Dear colleague,

In the gapped two-site chain of overlapping orbitals treated below, the band-structure force constants fall off with twice the decay constant of the density matrix. Both decays, and the response of the density matrix to a displacement, follow from one contour integral.

1. Premises

The basis is a finite set of localized orbitals that move with the atoms. Its overlap matrix S is Hermitian and positive definite, and the one-electron Hamiltonian H is Hermitian. Both are prescribed smooth functions of the atomic positions. H does not depend on the electron density, so the model contains no self-consistent field and no long-range Coulomb term. The levels obey

H c_α = ε_α S c_α,   c_α† S c_α′ = δ_αα′.   (1)

The temperature is zero, each occupied level holds two electrons, and a gap separates occupied from empty levels. Subscripts i, i′ label occupied levels, a, a′ empty ones, and α, α′ either kind. Outside subscripts, i is the imaginary unit. The density matrix per spin and the band-structure energy are

P = Σ_i c_i c_i†,   E = 2 Σ_i ε_i.

The band-structure force constants are the second derivatives of E with respect to displacements.

By (1), the matrix C with columns c_α makes C†(zS − H)C diagonal, with entries z − ε_α. Inverting gives the Green function

G(z) = (zS − H)⁻¹ = Σ_α c_α c_α†/(z − ε_α).   (2)

I write ⟨f⟩ for (1/2πi)∮ f(z) dz, taken counterclockwise around all occupied levels and no empty one. Since Tr(SG) = Σ_α 1/(z − ε_α), the residue theorem gives

P = ⟨G⟩,   E = 2⟨z Tr(SG)⟩.   (3)

Because of the gap, the contour can stay fixed during a small displacement, and derivatives pass inside the brackets.

2. The first-order density matrix

Let λ be a displacement, and let H₁, S₁ and P₁ be the derivatives of H, S and P with respect to it. Differentiating (zS − H)G = 1 gives

∂G/∂λ = G V_λ G,   V_λ = H₁ − zS₁.   (4)

Define h_αα′ = c_α†H₁c_α′ and σ_αα′ = c_α†S₁c_α′, and expand P₁ = Σ c_α p_αα′ c_α′† in the unperturbed vectors. Inserting (2) and (4) into (3) yields

p_αα′ = ⟨(h_αα′ − zσ_αα′)/[(z − ε_α)(z − ε_α′)]⟩.

If both levels are empty, no pole is enclosed. If one is occupied, the single enclosed pole lies at its energy. If both are occupied, the two residues add to

[(h_ii′ − ε_i σ_ii′) − (h_ii′ − ε_i′ σ_ii′)]/(ε_i − ε_i′) = −σ_ii′.

For equal energies the pole is double, and its residue, the derivative of the numerator, is again −σ_ii′. The four blocks are therefore

p_ii′ = −σ_ii′,
p_ai = −(h_ai − ε_i σ_ai)/(ε_a − ε_i),
p_ia = −(h_ia − ε_i σ_ia)/(ε_a − ε_i),
p_aa′ = 0.   (5)

Every denominator is at least as large as the gap.

In a crystal with periodic boundary conditions, take displacements proportional to exp(iq·R) in the cell at R. This complex pattern is allowed because (5) is linear in H₁ and S₁. Shifting both orbitals of a matrix element by a lattice vector L multiplies H₁ and S₁ by exp(iq·L), while a Bloch vector of wave vector k acquires exp(ik·L). Relabelling the cells thus multiplies an element of h or σ, with k′ on the left and k on the right, by exp[i(k + q − k′)·L]. Relabelling cannot change a sum, so the element vanishes unless k′ = k + q, up to a reciprocal lattice vector. Hence (5) holds with the left state at k + q and the right state at k. The denominator of p_ai is ε_a(k + q) − ε_i(k), and that of p_ia is ε_a(k) − ε_i(k + q).

Minimal-basis H₂ isolates the occupied block. Take two equivalent orbitals with overlap s and the even combination c = (1, 1)/√(2(1 + s)) occupied, so that every element of P is 1/[2(1 + s)]. A stretch preserves the exchange symmetry, so the mixed blocks vanish. With s₁ = ∂s/∂λ, the occupied element of σ is s₁/(1 + s), and (5) gives P₁ = −s₁P/(1 + s). This equals the direct derivative of P: the whole response keeps the bonding orbital normalized.

3. Force constants

The derivatives of ln det(zS − H) with respect to z and λ are Tr(SG) and −Tr(V_λ G). Equality of its mixed second derivatives gives

∂Tr(SG)/∂λ = −∂Tr(V_λ G)/∂z.

Insert this in (3) and integrate by parts around the closed contour:

∂E/∂λ = 2⟨Tr(V_λ G)⟩.

Differentiating with respect to a second displacement μ and using (4) gives

∂²E/∂λ∂μ = 2⟨Tr(V_λμ G)⟩ + 2⟨Tr(V_λ G V_μ G)⟩,   (6)

where V_λμ = ∂²(H − zS)/∂λ∂μ. The last term contains G V_μ G, whose contour integral is the response (5). When no matrix element of H or S depends on both displacements, the first term vanishes, and the two displacements are connected by two Green functions. P in (3) contains one.

4. The Green function of the chain

Place atoms at positions md, with m an integer and d the nearest-neighbour distance, so that the period is 2d. Each atom carries one orbital and supplies one electron. The site energies are e_m = +Δ for even m and −Δ for odd m, which fixes the zero of energy. Between neighbours H has the element −t and S the element s. The diagonal of S is 1, and all other elements vanish. I assume

Δ > 0,   t > 0,   0 < s < 1/2,   β = sΔ/t < 1,

and treat the infinite chain as the limit of rings with an even number of atoms.

Put θ = kd and b = t + zs, and attach the Bloch phases to the atomic positions. Then zS − H becomes a 2 × 2 matrix with diagonal elements z − Δ and z + Δ and off-diagonal elements 2b cos θ. Its determinant is

D = z² − Δ² − 4b² cos²θ.   (7)

As a quadratic in z, D has the positive leading coefficient 1 − 4s² cos²θ and is negative at z = 0. It therefore has one negative and one positive root. Both satisfy z² ≥ Δ², with equality at θ = π/2, so the gap is 2Δ and the lower band is full. At z = −t/s we have b = 0 and D = t²/s² − Δ² > 0. The occupied band thus lies above −t/s and reaches up to −Δ.

For z outside the bands, define y with positive real part by

sinh²y = (Δ² − z²)/(4b²).   (8)

Then D = −2b²(cosh 2y + cos 2θ). The inverse of the 2 × 2 matrix has diagonal elements (z + e_m)/D and off-diagonal elements −2b cos θ/D. The element G(l,m) between atoms l and m is the average of the appropriate one, multiplied by exp[i(l − m)θ], over −π/2 < θ < π/2. Summing a geometric series gives

sinh 2y/(cosh 2y + cos 2θ) = 1 + 2 Σ (−1)^j exp(−2jy) cos 2jθ,

with j running from 1 to ∞, and the averages can be read off from it. For odd distances use 2 cos θ cos(2j + 1)θ = cos 2jθ + cos(2j + 2)θ. With n = |l − m| the results are

G(l,m) = −(−1)^j (z + e_m) exp(−ny)/(2b² sinh 2y)   for n = 2j,
G(l,m) = (−1)^j exp(−ny)/(2b cosh y)   for n = 2j + 1.   (9)

5. A contour on which y is real

Choose

z = Δ(ix − β)/(1 − iβx),   −∞ < x < ∞.

This is a counterclockwise circle that crosses the real axis at −βΔ, inside the gap, and at −t/s, below the occupied band. It encloses the occupied band and no empty level. Substitution gives

dz/(2πi) = Δ(1 − β²) dx/[2π(1 − iβx)²],
b = t(1 − β²)/(1 − iβx),
Δ² − z² = Δ²(1 − β²)(1 + x²)/(1 − iβx)².   (10)

The complex factors cancel in (8), leaving

sinh y = sinh(κd) √(1 + x²),

where κ is defined by

sinh(κd) = Δ/[2√(t² − s²Δ²)].   (11)

On this contour y is real and has its minimum κd at x = 0. Expanding about that point gives

y = κd + (1/2) tanh(κd) x² + O(x⁴).   (12)

As s tends to zero, (11) becomes sinh(κd) = Δ/(2t). At fixed t and Δ, overlap increases κ.

6. Decay of the density matrix

Insert (9) and (10) in P = ⟨G⟩. All integrals over x run along the whole real line, so parts odd in x drop out. For n = 2j + 1,

P_n = (−1)^j [Δ/(4πt)] ∫ exp(−ny) dx/[(1 + β²x²) cosh y].   (13)

For n = 2j,

P(l,m) = −(−1)^j [Δ/(4πt²(1 − β²))] ∫ (Re z + e_m) exp(−ny) dx/sinh 2y.

For large n, Laplace's method applies: the slowly varying factor is taken at x = 0, and (12) leaves a Gaussian integral. With r = nd, (13) becomes

P_n ≈ (−1)^j [Δ/(4πt cosh κd)] √(2π/(n tanh κd)) exp(−κr).   (14)

For even n the slowly varying factor contains e_m − βΔ, which is nonzero because β < 1. At both even and odd distances, therefore, P decays as exp(−κr)/√r.

7. Decay of the force constants

Let u_m be the displacement of atom m along the chain, and ρ_l = u_(l+1) − u_l the stretch of bond l. I assume that a stretch multiplies both t and s of that bond by exp(−γρ_l), with γ constant, and leaves the site energies unchanged. The matrix V for this stretch is then γbB_l, where B_l has ones at positions (l, l+1) and (l+1, l) and zeros elsewhere.

For two bonds a distance n ≥ 1 apart, the first term of (6) vanishes. Their coupling is

K_n = ∂²E/∂ρ_0∂ρ_n = 2γ²⟨b² Tr(B_0 G B_n G)⟩.

Because G is symmetric,

Tr(B_0 G B_n G) = 2[G(0,n) G(1,n+1) + G(0,n+1) G(1,n)].

One of these products pairs two odd distances. The other pairs two even distances, one on each sublattice, and so contains (z + Δ)(z − Δ) = −4b² sinh²y. Using (9) and sinh 2y = 2 sinh y cosh y, each product equals (−1)^(n+1) exp(−2ny)/(4b² cosh²y), for either parity of n and either choice of starting sublattice. Hence

K_n = 2γ²(−1)^(n+1) ⟨exp(−2ny)/cosh²y⟩.

Moving atom m stretches bond m − 1 and compresses bond m. By the chain rule, the force constant between atoms a distance n ≥ 2 apart is

Φ_n = ∂²E/∂u_0∂u_n = 2K_n − K_(n+1) − K_(n−1).

Since K_n alternates in sign, this combination multiplies the integrand by 2 + exp(−2y) + exp(2y) = 4 cosh²y, which cancels the denominator. With (10), and keeping the part even in x,

Φ_n = (−1)^(n+1) A ∫ exp(−2ny) (1 − β²x²) dx/(1 + β²x²)²,   (15)

where A = 4γ²Δ(1 − β²)/π. Laplace's method now gives

Φ_n ≈ (−1)^(n+1) A √(π/(n tanh κd)) exp(−2κr).   (16)

At large distance the force constants alternate in sign and decay as exp(−2κr)/√r, with the same κ as the density matrix. A pair potential between nearest neighbours has no mixed derivative with respect to atoms farther apart, so adding one leaves (15) and (16) unchanged.

8. Numbers for a minimal-basis LiH chain

Take a model chain with one Li 2s orbital at +Δ and one H 1s orbital at −Δ per cell, leaving out the Li core. I set its gap 2Δ to 4.99 eV, the compiled direct gap of rock-salt LiH (van Setten 2007). The other parameters are assumed: t = 2 eV, s = 0.3, d = 2 Å and γ = 1 Å⁻¹. The results belong to this model chain.

These inputs give β = 0.374, so the premises of section 4 hold. Equation (11) gives κd = 0.630, against 0.589 for vanishing overlap at the same t and Δ. The decay length is 1/κ = 3.17 Å for the density matrix and 1/(2κ) = 1.59 Å for the force constants, and A = 2.73 eV/Å².

The integrals (13) and (15) give the following values, with the large-distance forms (14) and (16) in parentheses.

n = 3, r = 6 Å: P = −0.0248 (−0.0241), Φ = 0.0832 (0.0853) eV/Å²

n = 5, r = 10 Å: P = 0.00548 (0.00529), Φ = 0.00529 (0.00532) eV/Å²

n = 9, r = 18 Å: P = 3.26 × 10⁻⁴ (3.17 × 10⁻⁴), Φ = 2.57 × 10⁻⁵ (2.56 × 10⁻⁵) eV/Å²

n = 15, r = 30 Å: P = −5.71 × 10⁻⁶ (−5.61 × 10⁻⁶), Φ = 1.04 × 10⁻⁸ (1.03 × 10⁻⁸) eV/Å²

For a check that uses no Green function, solve (1) for an open chain of 28 atoms, displace two atoms near its middle by ±0.005 Å, and take central differences of E. This gives Φ₂ = −0.345 eV/Å² and Φ₃ = 0.0832 eV/Å², in agreement with −0.345 eV/Å² and 0.0832 eV/Å² from (15). At large distance, each further LiH unit multiplies the density matrix of the model by −0.284 and its force constant by the square of that factor, 0.0804.

On a logarithmic scale the force constants fall about twice as steeply with distance as the density matrix, and both follow their large-distance forms closely already at n = 3. The lines show the magnitudes of P_n from (14), which holds at odd n, and of Φ_n/A from (16), for the model chain with κd = 0.630 and β = 0.374. The points are the integrals (13) and (15) at the four distances listed above.

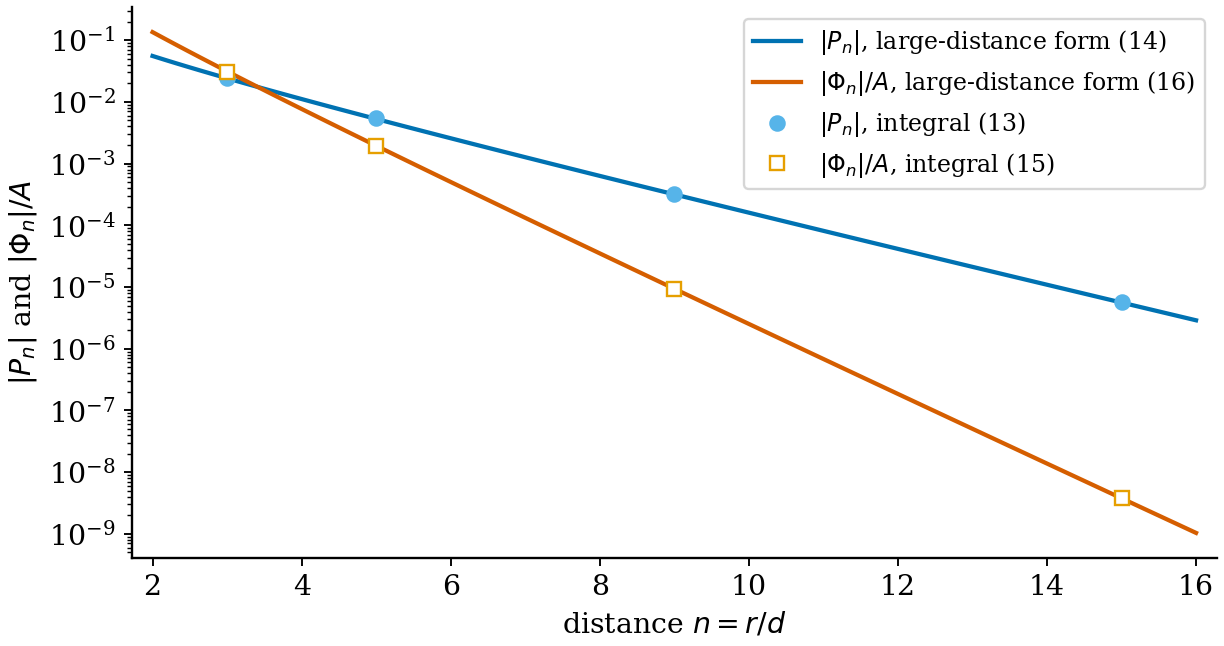

With best regards